Dear colleague,

A gas pulse that cools your quartz crystal shifts its frequency, and the controller books that shift as mass. The six problems below derive the false mass, find when it vanishes after the pulse, and put numbers to a model AT-cut crystal at $150\,^\circ$C.

Conventions: $f_0$ is the steady frequency of the uncoated crystal at the operating temperature, $\delta f=f-f_0$, and $\theta(t)$ is the departure of the crystal temperature from its steady value, so cooling means $\theta<0$. Masses are per unit area. Shifts are kept to first order, and products of mass and temperature shifts are dropped.

\section*{Problem 1: From frequency to mass}

A lossless elastic plate of thickness $t_q$, density $\rho_q$ and shear modulus $\mu$ vibrates in its fundamental thickness-shear mode. Piezoelectric coupling and electrode mass are left out of the model. One face is free; the other carries a film of areal mass $m$ that moves with the face without deforming. Find $\delta f/f_0$ to first order in $m$.

\textbf{Solution.} Let $z$ run from the free face to the coated one. A standing wave with zero stress at $z=0$ has displacement $\cos(kz)\cos(\omega t)$, with $\omega^2=\mu k^2/\rho_q$. The plate pulls on the film with a force per area $-\mu\,\partial_z$ of the displacement at $z=t_q$. Newton's law for the film then reads
\begin{equation}
-m\omega^2\cos(kt_q)=\mu k\sin(kt_q).
\end{equation}
With $x=kt_q$ and the dispersion relation this becomes
\begin{equation}
\tan x=-\frac{m}{\rho_q t_q}\,x .
\label{mode}
\end{equation}
For $m=0$ the fundamental root is $x=\pi$, which gives
\begin{equation}
f_0=\frac{v}{2t_q},\qquad v=\sqrt{\mu/\rho_q}.
\label{fzero}
\end{equation}
Since $f$ is proportional to $x$, write $x=\pi(1+\delta f/f_0)$. The left side of (\ref{mode}) is $\pi\,\delta f/f_0$ to first order, and the right side is $-\pi m/(\rho_q t_q)$. Hence
\begin{equation}
\frac{\delta f}{f_0}=-\frac{m}{\rho_q t_q}.
\label{sauer}
\end{equation}
This is Sauerbrey's relation. A controller that uses it reports
\begin{equation}
m_{\rm app}=-\rho_q t_q\,\frac{\delta f}{f_0},
\label{app}
\end{equation}
whatever the cause of the shift.

\section*{Problem 2: The static coefficient at your temperature}

When the temperature is uniform and steady, let the uncoated crystal follow the model law
\begin{equation}
\ln\frac{f(T)}{f(T_i)}=A_1(T-T_i)+A_3(T-T_i)^3 .
\label{cubic}
\end{equation}
Assume an inflection temperature $T_i=25\,^\circ$C, a cubic coefficient $A_3=10^{-10}$ K$^{-3}$, and a cut whose upper turning point, where $df/dT=0$, lies at $T_t=170\,^\circ$C. Find the static coefficient $a=f^{-1}df/dT$ at $150\,^\circ$C.

\textbf{Solution.} Differentiating (\ref{cubic}) gives $a=A_1+3A_3(T-T_i)^2$. The turning point requires $A_1=-3A_3(T_t-T_i)^2$, so
\begin{equation}
a=3A_3\left[(T-T_i)^2-(T_t-T_i)^2\right].
\label{astat}
\end{equation}
Between $T_i$ and $T_t$ the bracket is negative. At $150\,^\circ$C the model gives $a=-1.62$ ppm/K, where 1 ppm is one part in $10^6$. Cooling therefore raises the static frequency of this crystal.

The next term in the expansion of $f/f_0$ is $(3A_3(T-T_i)+a^2/2)\,\theta^2$. For $|\theta|=0.05$ K it amounts to $0.12$ percent of $a\theta$, and I drop it below.

\section*{Problem 3: The false mass after a pulse}

A changing temperature adds a shift proportional to its rate. Take as a premise
\begin{equation}
\frac{\delta f}{f_0}=a\theta+b\,\frac{d\theta}{dt},
\label{dyn}
\end{equation}
with constant $a$ and $b$. At $t=0$ the pulse has left the crystal at $\theta_0$, and from then on $\theta=\theta_0e^{-t/\tau}$ with $\tau>0$. What mass does the controller add for $t>0$?

\textbf{Solution.} The rate is $d\theta/dt=-\theta/\tau$. Put this into (\ref{dyn}) and the result into (\ref{app}):
\begin{equation}
m_{\rm false}(t)=-\rho_q t_q\,\theta_0\left(a-\frac{b}{\tau}\right)e^{-t/\tau},\qquad t>0.
\label{false}
\end{equation}
The static part is $-\rho_q t_q\theta_0a\,e^{-t/\tau}$ and the dynamic part is $+\rho_q t_q\theta_0(b/\tau)e^{-t/\tau}$. They share one time dependence, so the shape of a single tail does not separate them. If a film of mass $m$ is present as well, the first-order shifts add and the controller shows $m+m_{\rm false}$.

\section*{Problem 4: When the two parts cancel}

For nonzero $a$ and $b$, find the decay time at which the false mass (\ref{false}) vanishes, and the sign of the false mass on either side of it.

\textbf{Solution.} The bracket in (\ref{false}) vanishes when
\begin{equation}
\tau=\tau_*=\frac{b}{a}.
\label{cancel}
\end{equation}
A decay time is positive, so this needs $a$ and $b$ of the same sign. The false mass is then zero throughout the tail, because the bracket does not depend on $t$. In terms of $\tau_*$,
\begin{equation}
m_{\rm false}(t)=-\rho_q t_q\,\theta_0a\left(1-\frac{\tau_*}{\tau}\right)e^{-t/\tau}.
\end{equation}
For $\tau>\tau_*$ the false mass has the sign of the static part. For $\tau<\tau_*$ the dynamic part is the larger one and the sign reverses.

If $a$ and $b$ have opposite signs, the magnitudes add,
\begin{equation}
\left|a-\frac{b}{\tau}\right|=|a|+\frac{|b|}{\tau},
\end{equation}
and no decay time removes the false mass.

\section*{Problem 5: What cancellation leaves behind}

Problem 3 starts its clock after the crystal has cooled. Now include the onset: for $t\ge0$ let
\begin{equation}
\theta=\theta_0\left(e^{-t/\tau}-e^{-t/\sigma}\right),\qquad 0<\sigma<\tau,
\label{onset}
\end{equation}
with $\theta=0$ before. Here $\theta_0$ is the amplitude of the slow tail, not the peak disturbance. Find the false mass, its value at $\tau=b/a$, and its time integral.

\textbf{Solution.} Equation (\ref{dyn}) is linear, so each exponential contributes a term of the form (\ref{false}):
\begin{equation}
m_{\rm false}=-\rho_q t_q\theta_0\left[\left(a-\frac b\tau\right)e^{-t/\tau}-\left(a-\frac b\sigma\right)e^{-t/\sigma}\right].
\end{equation}
At $b=a\tau$ the slow term drops out and
\begin{equation}
m_{\rm false}=-\rho_q t_q\theta_0\,a\left(\frac\tau\sigma-1\right)e^{-t/\sigma}.
\label{spike}
\end{equation}
The tail is clean, but a short spike remains. For any $b$ the time integral is
\begin{equation}
\int_0^\infty m_{\rm false}\,dt=-\rho_q t_q\theta_0\,a(\tau-\sigma).
\label{area}
\end{equation}
The coefficient $b$ is absent because $\theta$ starts and ends at zero, so $d\theta/dt$ integrates to zero. Cancellation in the tail thus moves the static area into the onset; it does not remove it. An average over the whole transient retains the static artefact, whereas a reading taken many times $\sigma$ after the pulse suppresses the spike (\ref{spike}) exponentially.

\section*{Problem 6: Your crystal}

Your AT-cut crystal runs at $f_0=6$ MHz and $150\,^\circ$C, and the pulse cools it by $0.05$ K. Model it with an assumed density $\rho_q=2650$ kg/m$^3$, an assumed shear-wave speed $v=3300$ m/s, the static coefficient from Problem 2 and an assumed dynamic coefficient $b=-1 \times 10^{-5}$ s/K. Let the cooling be complete at $t=0$. Find the false mass at the start of the tail for assumed decay times of $2$ s and $20$ s, and the decay time that cancels it. Then, for the shorter decay time and an assumed true gain of $30$ ng/cm$^2$ per deposition cycle, find how long to wait before the false mass falls to $1$ percent of that gain.

\textbf{Solution.} Equation (\ref{fzero}) gives $t_q=v/(2f_0)=0.275$ mm, and hence $\rho_q t_q=72.9$ mg/cm$^2$. Cooling means $\theta_0=-0.05$ K. Both coefficients are negative, so cancellation is possible, at
\begin{equation}
\tau_*=\frac ba=6.17\ {\rm s}.
\end{equation}
The static and dynamic parts of (\ref{false}) at the start of the tail, in ng/cm$^2$, are:

\begin{center}
\begin{tabular}{cccc}
$\tau$ (s) & static & dynamic & total\\ \hline
$2$ & $-5.90$ & $18.2$ & $12.3$\\
$6.17$ & $-5.90$ & $5.90$ & $0$\\
$20$ & $-5.90$ & $1.82$ & $-4.08$
\end{tabular}
\end{center}

The same cooling looks like a mass gain when the crystal recovers in $2$ s and like a mass loss when it recovers in $20$ s. The sign change at $\tau_*$ is the one found in Problem 4.

The cancellation (\ref{cancel}) is plotted here for your crystal as the false mass at the start of the tail against $\tau$, with $\theta_0=-0.05$ K, $a=-1.62$ ppm/K, $b=-1 \times 10^{-5}$ s/K and $\rho_q t_q=72.9$ mg/cm$^2$ held fixed. The static part is the same for every decay time, while the dynamic part falls as $1/\tau$, so the total crosses zero once, at $\tau_*$. It changes steeply on the short side of the crossing and slowly on the long side.

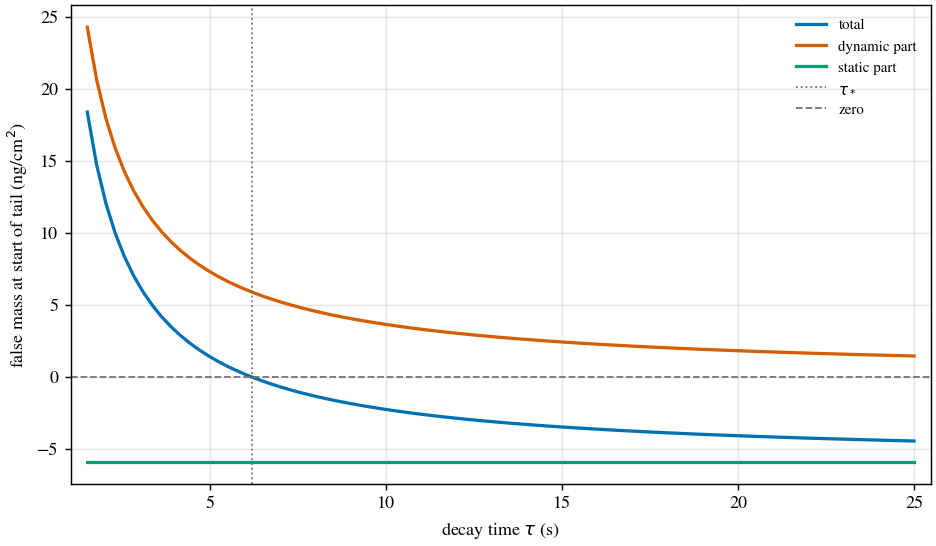

For $\tau=2$ s the frequency shift at the start of the tail is $-1.01$ Hz. A cycle that has deposited $30$ ng/cm$^2$ would then read $42.3$ ng/cm$^2$. Let $p$ be the tolerated fraction of the true gain $G$. The false mass decays as $e^{-t/\tau}$, so the wait must satisfy
\begin{equation}
t\ge\tau\ln\frac{|m_{\rm false}(0^+)|}{pG}=7.43\ {\rm s},
\end{equation}
where $0^+$ marks the start of the tail.

These masses belong to the model, because $\rho_q$, $v$, $a$, $b$ and the decay times rest on assumptions. To replace $a$ for your own crystal, step its temperature by no more than the $0.05$ K for which Problem 2 drops the quadratic term, wait until it is steady, and divide the fractional frequency shift by the step. To first order in the step, the quotient is $a$. Then record $\theta$ and $\delta f$ through a pulse that deposits nothing: at any moment with $d\theta/dt\ne0$, equation (\ref{dyn}) gives
\begin{equation}
b=\frac{\delta f/f_0-a\theta}{d\theta/dt}.
\end{equation}
With those two coefficients and a recorded $\theta(t)$, subtract $-\rho_q t_q(a\theta+b\,d\theta/dt)$ from the displayed mass. Within the premises above, what remains is the mass of the film.

With best wishes,

your colleague in theory